\section{Natural length of a solid gate-all-around cell}

Consider a solid cylindrical channel of radius $R$ and relative permittivity $\varepsilon_s$ inside a coaxial oxide of thickness $t$ and relative permittivity $\varepsilon_{ox}$. For a parabolic radial potential, the potential on the axis relaxes along the string over the natural length $\lambda$, where
\begin{equation}
\lambda^2=\frac{R^2}{4}+\frac{\varepsilon_s R^2}{2\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right).
\label{eq:gaa-result}
\end{equation}
The first derivation below imposes the parabola and evaluates Poisson's equation on the axis. The second prescribes no radial profile and obtains the same length from the Fourier transform of the response to the gate.

\subsection{Model and equivalent coaxial oxide}

We use SI units and cylindrical coordinates, with $z$ along the string, and take the electrostatic potential $\phi(r,z)$ to be independent of the azimuth. The channel is homogeneous, isotropic and fully depleted: it holds a fixed, uniform charge density $\rho$ and no mobile carriers. For $r<R$,
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial z^2}=-\frac{\rho}{\varepsilon_0\varepsilon_s}.
\label{eq:gaa-poisson}
\end{equation}
The stack consists of three uncharged coaxial layers: a tunnel oxide, a trapping layer and an Al$_2$O$_3$ blocking layer. Layer $i$ lies between $r_{i-1}$ and $r_i$, with $r_0=R$ and $r_3=b$, and has the radial relative permittivity $\varepsilon_i$. The surface $r=b$ is held at a prescribed potential $V(z)$, the gate voltage measured from flat band. The axial component of the electric displacement in the stack is set to zero; we call this the radial-flux premise.

Under this premise Gauss's law makes $r\varepsilon_i\,\partial_r\phi$ independent of $r$ throughout the stack. Continuity of the normal displacement fixes its value as $\varepsilon_sR\,\partial_r\phi(R,z)$, the derivative being taken on the channel side. Dividing by $r\varepsilon_i$ and integrating from $R$ to $b$ gives
\begin{equation}
V(z)-\phi(R,z)=\varepsilon_sR\,\partial_r\phi(R,z)\sum_{i=1}^{3}\frac{1}{\varepsilon_i}\ln\frac{r_i}{r_{i-1}}.
\label{eq:gaa-drop}
\end{equation}
The stack acts on the channel through the sum in Eq.~\eqref{eq:gaa-drop}. It can therefore be replaced by a single coaxial oxide for which $\varepsilon_{ox}^{-1}\ln(1+t/R)$ equals that sum, that is, by one of thickness
\begin{equation}
t=R\left[\prod_{i=1}^{3}\left(\frac{r_i}{r_{i-1}}\right)^{\varepsilon_{ox}/\varepsilon_i}-1\right].
\label{eq:gaa-teq}
\end{equation}
Equation~\eqref{eq:gaa-drop} then becomes the boundary condition
\begin{equation}
\phi(R,z)+\beta R\,\partial_r\phi(R,z)=V(z),\qquad
\beta=\frac{\varepsilon_s}{\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right)>0.
\label{eq:gaa-bc}
\end{equation}
Equations~\eqref{eq:gaa-poisson} and~\eqref{eq:gaa-bc}, with regularity on the axis, are the starting point of both derivations.

\subsection{First derivation: parabolic profile}

Write the potential in each cross-section as
\begin{equation}
\phi(r,z)=\phi_0(z)+c_1(z)\,r+c_2(z)\,r^2,
\end{equation}
where $\phi_0$ is the axis potential. The linear term would contribute $c_1/r$ to the Laplacian, which diverges on the axis, so $c_1=0$. The surface potential is then $\phi_0+c_2R^2$ and the surface slope is $2c_2R$. Inserting both in Eq.~\eqref{eq:gaa-bc} gives $\phi_0+(1+2\beta)R^2c_2=V$, and hence
\begin{equation}
\phi(r,z)=\phi_0(z)+\bigl[V(z)-\phi_0(z)\bigr]\frac{r^2}{(1+2\beta)R^2}.
\label{eq:gaa-parabola}
\end{equation}

One unknown function remains, and we determine it by imposing Eq.~\eqref{eq:gaa-poisson} at $r=0$. The radial part of the Laplacian of $c_2r^2$ is $4c_2$. The axial part is $\phi_0''+c_2''r^2$, where primes denote derivatives with respect to $z$, and it reduces to $\phi_0''$ on the axis. Thus $\phi_0''+4c_2=-\rho/(\varepsilon_0\varepsilon_s)$, or
\begin{equation}
\phi_0''-\frac{\phi_0-V}{\lambda^2}=-\frac{\rho}{\varepsilon_0\varepsilon_s},\qquad
\lambda^2=\frac{(1+2\beta)R^2}{4}.
\label{eq:gaa-axis}
\end{equation}
Substituting $\beta$ from Eq.~\eqref{eq:gaa-bc} gives Eq.~\eqref{eq:gaa-result}. Its two terms stand in the ratio $1:2\beta$, which is the ratio of the potential drop across the channel, $c_2R^2$, to that across the stack, $2\beta c_2R^2$.

To identify $\lambda$ as a relaxation length, take $V$ constant under a gate occupying $0<z<L$. The $z$-independent solution of Eq.~\eqref{eq:gaa-axis} is $\phi_\infty=V+\rho\lambda^2/(\varepsilon_0\varepsilon_s)$, and the deviation $u=\phi_0-\phi_\infty$ obeys $u''=u/\lambda^2$. With end values $u_0$ and $u_L$,
\begin{equation}
u(z)=\frac{u_0\sinh[(L-z)/\lambda]+u_L\sinh(z/\lambda)}{\sinh(L/\lambda)}.
\end{equation}
For $L\to\infty$ at fixed $z$ this becomes $u_0e^{-z/\lambda}$. For finite $L$ the deviation at the middle of the gate is $(u_0+u_L)/[2\cosh(L/2\lambda)]$, so the ratio $L/\lambda$ sets how much of a disturbance at the ends reaches the centre of the cell.

\subsection{Second derivation: Fourier response of the axis}

Take the string to be infinitely long and $V(z)$ to have a Fourier transform. The fixed charge is accounted for by the particular solution
\begin{equation}
\phi_p(r)=\frac{\rho}{4\varepsilon_0\varepsilon_s}\bigl[(1+2\beta)R^2-r^2\bigr],
\label{eq:gaa-particular}
\end{equation}
which satisfies Eq.~\eqref{eq:gaa-poisson}, and Eq.~\eqref{eq:gaa-bc} with $V=0$. The remainder $w=\phi-\phi_p$, required to vanish as $|z|\to\infty$, obeys Laplace's equation and Eq.~\eqref{eq:gaa-bc}. With the convention $\tilde w(r,q)=\int w(r,z)\,e^{-iqz}\,dz$, Laplace's equation becomes
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\tilde w}{\partial r}\right)=q^2\tilde w.
\label{eq:gaa-bessel}
\end{equation}
This is the modified Bessel equation of order zero, and its solution regular on the axis is $\tilde w(r,q)=\tilde w(0,q)\,I_0(qr)$. Since $dI_0(x)/dx=I_1(x)$, the boundary condition gives
\begin{equation}
\tilde w(0,q)=\frac{\tilde V(q)}{D(q)},\qquad
D(q)=I_0(qR)+\beta qR\,I_1(qR).
\label{eq:gaa-transfer}
\end{equation}
The axis potential is thus a convolution,
\begin{equation}
w(0,z)=\int_{-\infty}^{\infty}K(z-\zeta)\,V(\zeta)\,d\zeta,\qquad
K(z)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\frac{e^{iqz}}{D(q)}\,dq.
\label{eq:gaa-kernel}
\end{equation}
The kernel $K$ is even and has unit integral, because $D$ is even and $D(0)=1$. An exponential kernel $e^{-|z|/\ell}/(2\ell)$ of unit integral has the second moment $2\ell^2$. We accordingly define the relaxation length $\ell$ of the axis by
\begin{equation}
\ell^2=\frac12\int_{-\infty}^{\infty}z^2K(z)\,dz=-\frac12\,\frac{d^2}{dq^2}\frac{1}{D(q)}\bigg|_{q=0},
\label{eq:gaa-moment}
\end{equation}
which is the coefficient of $q^2$ in $D$.

The series of $I_0(x)$ has the terms $(x/2)^{2m}/(m!)^2$. Forming $xI_1(x)=x\,dI_0/dx$ multiplies each by $2m$, so that
\begin{equation}
\begin{aligned}
D(q)&=\sum_{m=0}^{\infty}\frac{1+2m\beta}{(m!)^2}\left(\frac{qR}{2}\right)^{2m}\\
&=1+\frac{1+2\beta}{4}\,q^2R^2+\frac{1+4\beta}{64}\,q^4R^4+\cdots.
\end{aligned}
\label{eq:gaa-series}
\end{equation}
Reading off the coefficient of $q^2$ yields
\begin{equation}
\ell^2=\frac{R^2}{4}+\frac{\beta R^2}{2}
=\frac{R^2}{4}+\frac{\varepsilon_sR^2}{2\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right)=\lambda^2,
\end{equation}
which is Eq.~\eqref{eq:gaa-result}.

The differential equation for the axis follows as well. From the $q^4$ term on, each term of Eq.~\eqref{eq:gaa-series} is less than $q^2R^2/8$ times its predecessor. If $V$ is composed of wavenumbers with $|q|R\ll1$, the series may be cut after the $q^2$ term, giving $(1+\lambda^2q^2)\,\tilde w(0,q)=\tilde V$. In real space this reads $w-\lambda^2w''=V$ on the axis. Adding $\phi_p(0)=\rho\lambda^2/(\varepsilon_0\varepsilon_s)$ to $w$ recovers Eq.~\eqref{eq:gaa-axis}.

\subsection{What each route assumes}

\paragraph{The parabolic route.}
This route makes two assumptions beyond the model: the profile is a parabola in every cross-section, and Poisson's equation is imposed on the axis. It applies to a gate of finite length, with the end conditions given as two values of the axis potential. For constant $V$, Eq.~\eqref{eq:gaa-parabola} shows that the deviation from the $z$-independent solution is $u(z)\,[1-r^2/(4\lambda^2)]$. With $u''=u/\lambda^2$, its Laplacian is
\begin{equation}
\nabla^2\left[u\left(1-\frac{r^2}{4\lambda^2}\right)\right]=-\frac{u}{\lambda^2}\,\frac{r^2}{4\lambda^2},
\end{equation}
whereas a solution of Eq.~\eqref{eq:gaa-poisson} would give zero. Relative to the retained term $u/\lambda^2$, this residual grows in magnitude from zero on the axis to $1/(1+2\beta)$ at the channel surface.

The choice of the axis fixes the term $R^2/4$. The area average of $1-r^2/(4\lambda^2)$ over the channel is $1-R^2/(8\lambda^2)$. Imposing Poisson's equation on the area average therefore gives $[1-R^2/(8\lambda^2)]\,u''=u/\lambda^2$, with the different length
\begin{equation}
\lambda_{\mathrm{av}}^2=\lambda^2-\frac{R^2}{8}=\frac{(1+4\beta)R^2}{8}.
\label{eq:gaa-average}
\end{equation}

\paragraph{The Fourier route.}
This route assumes an infinite string of uniform cross-section and defines the length by a second moment. With that definition Eq.~\eqref{eq:gaa-result} holds for every $\beta>0$; the condition $|q|R\ll1$ enters in the reduction to Eq.~\eqref{eq:gaa-axis}. The decay of $K$ at large distance is set by the zeros of $D$, which we now relate to $\lambda$.

At a zero of $D$, the function $f=I_0(qr)$ satisfies Eq.~\eqref{eq:gaa-bessel}, and Eq.~\eqref{eq:gaa-bc} with $V=0$. Multiplying the former by $rf^*$ and integrating by parts gives
\begin{equation}
q^2\int_0^R|f|^2r\,dr=-\int_0^R|\partial_rf|^2r\,dr-\frac{|f(R)|^2}{\beta},
\end{equation}
so $q^2$ is real and negative. The zeros are therefore $q=\pm i/\lambda_n$, with $\lambda_n=R/x_n$ and $x_1<x_2<\cdots$ the positive roots of
\begin{equation}
J_0(x)-\beta xJ_1(x)=0.
\label{eq:gaa-roots}
\end{equation}
At a root the derivative of the left side is $-(1+\beta^2x_n^2)J_1(x_n)$. It is nonzero because $J_0$ and $J_1$ have no common zero, so the roots are simple. The residue theorem applied to Eq.~\eqref{eq:gaa-kernel} gives, for $z\neq0$,
\begin{equation}
K(z)=\frac{1}{R}\sum_{n=1}^{\infty}\frac{e^{-|z|/\lambda_n}}{(1+\beta^2x_n^2)\,J_1(x_n)},
\end{equation}
whose slowest term decays over $\lambda_1$.

As a function of $q^2$, $D$ is entire and of order $1/2$, so Hadamard's factorization theorem gives $D=\prod_n(1+q^2\lambda_n^2)$. Comparing the coefficients of $q^2$ and $q^4$ with Eq.~\eqref{eq:gaa-series} yields
\begin{equation}
\sum_n\lambda_n^2=\lambda^2,\qquad
\sum_n\lambda_n^4=\lambda^4-\frac{(1+4\beta)R^4}{32}.
\end{equation}
The first sum implies $\lambda_1<\lambda$, and the second is less than $\lambda_1^2\sum_n\lambda_n^2=\lambda_1^2\lambda^2$. Hence
\begin{equation}
1-\frac{1+4\beta}{2(1+2\beta)^2}<\frac{\lambda_1^2}{\lambda^2}<1.
\label{eq:gaa-bounds}
\end{equation}
Within the model, the natural length is an upper bound on the slowest decay length, and their ratio tends to one as $\beta\to\infty$.

\paragraph{The shared premises.}
Both routes assume axial symmetry, a depleted channel with fixed charge, a potential prescribed on the whole outer surface, and radial flux in the stack. To find what the last premise omits, give each layer an axial permittivity equal to its radial one, and let $\varepsilon(r)$ denote the piecewise constant permittivity of channel and stack. The transformed potential is then proportional to the solution $f$ of $\partial_r(r\varepsilon\,\partial_rf)=q^2r\varepsilon f$ that is regular on the axis, with $f(0)=1$ and with $f$ and $\varepsilon\,\partial_rf$ continuous. The value $f(b)$ takes the place of $D$. Setting $f=1$ on the right side and integrating twice gives the coefficient of $q^2$, which by Eq.~\eqref{eq:gaa-moment} is the squared moment length:
\begin{equation}
\begin{aligned}
\Lambda^2&=\int_0^b\frac{dr}{r\varepsilon(r)}\int_0^r\varepsilon(s)\,s\,ds\\
&=\lambda^2+\int_R^b\frac{dr}{r\varepsilon(r)}\int_R^r\varepsilon(s)\,s\,ds.
\end{aligned}
\label{eq:gaa-full}
\end{equation}
The part $s<R$ of the inner integral supplies $\lambda^2$, and the axial flux in the stack adds a positive term. For a single oxide the integrand of that term is $(r^2-R^2)/(2r)<r-R$, so
\begin{equation}
\Lambda^2-\lambda^2=\frac{(R+t)^2-R^2}{4}-\frac{R^2}{2}\ln\left(1+\frac{t}{R}\right)<\frac{t^2}{2}.
\label{eq:gaa-single}
\end{equation}
For a single oxide, $t^2\ll2\lambda^2$ is thus sufficient for the radial-flux premise to change the moment length by a small fraction.

\paragraph{Size of the differences in a model cell.}
Assume a channel with $R=20$~nm and $\varepsilon_s=12$. Assume further a tunnel oxide of thickness 5~nm with $\varepsilon_1=\varepsilon_{ox}=4$, a trapping layer of thickness 6~nm with $\varepsilon_2=7$, and an Al$_2$O$_3$ layer of thickness 10~nm. For $\varepsilon_3$ we take 11.614, the static dielectric constant of corundum along its $c$ axis (compiled value, listed by Stokey 2021). Assigning this bulk-crystal value to the blocking layer is an assumption too, and the following results are those of the model.

Equation~\eqref{eq:gaa-teq} gives $t=11.1$~nm, so that $\beta=1.33$ and, by either route, $\lambda=19.1$~nm. The area-averaged variant, Eq.~\eqref{eq:gaa-average}, gives $\lambda_{\mathrm{av}}=17.8$~nm. The first root of Eq.~\eqref{eq:gaa-roots} gives $\lambda_1=17.8$~nm, which lies between $\lambda$ and the lower bound of 16.7~nm from Eq.~\eqref{eq:gaa-bounds}.

With axial flux in the dielectric, Eq.~\eqref{eq:gaa-full} gives $\Lambda=22.2$~nm for the three layers, while Eq.~\eqref{eq:gaa-single} gives the smaller value $\Lambda=20.5$~nm for their equivalent oxide. The replacement of the stack by the oxide of Eq.~\eqref{eq:gaa-teq} therefore rests on the radial-flux premise: it preserves $\lambda$, but in this cell it does not preserve $\Lambda$.

For which channel radii does each of these differences matter? The figure shows $\Lambda$, $\lambda_1$ and $\lambda_{\mathrm{av}}$ relative to $\lambda$ as $R$ is varied about the model value of 20 nm, with the permittivities and the layer thicknesses of 5, 6 and 10 nm held fixed. In a narrow channel the axial flux in the dielectric dominates and raises $\Lambda$ well above $\lambda$, more so for the three layers than for their equivalent oxide; in a wide channel this effect fades, while $\lambda_1$ and $\lambda_{\mathrm{av}}$ fall further below $\lambda$.

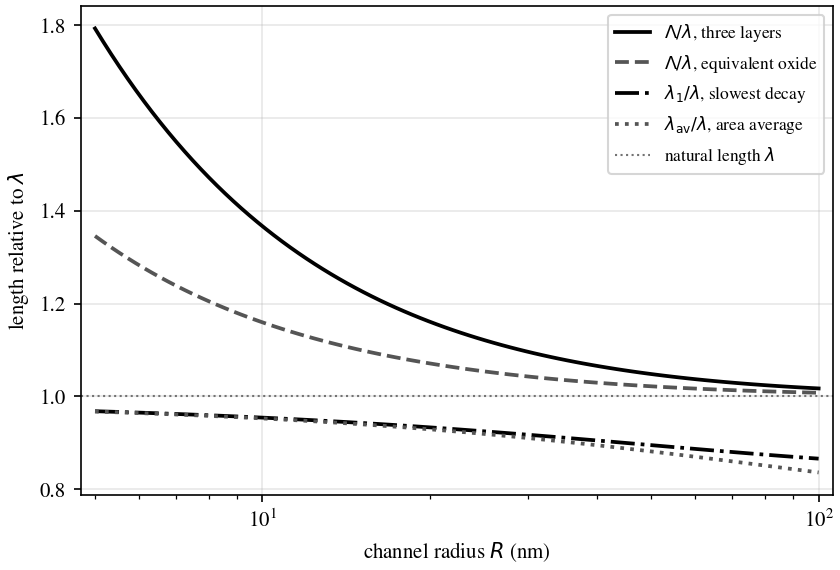

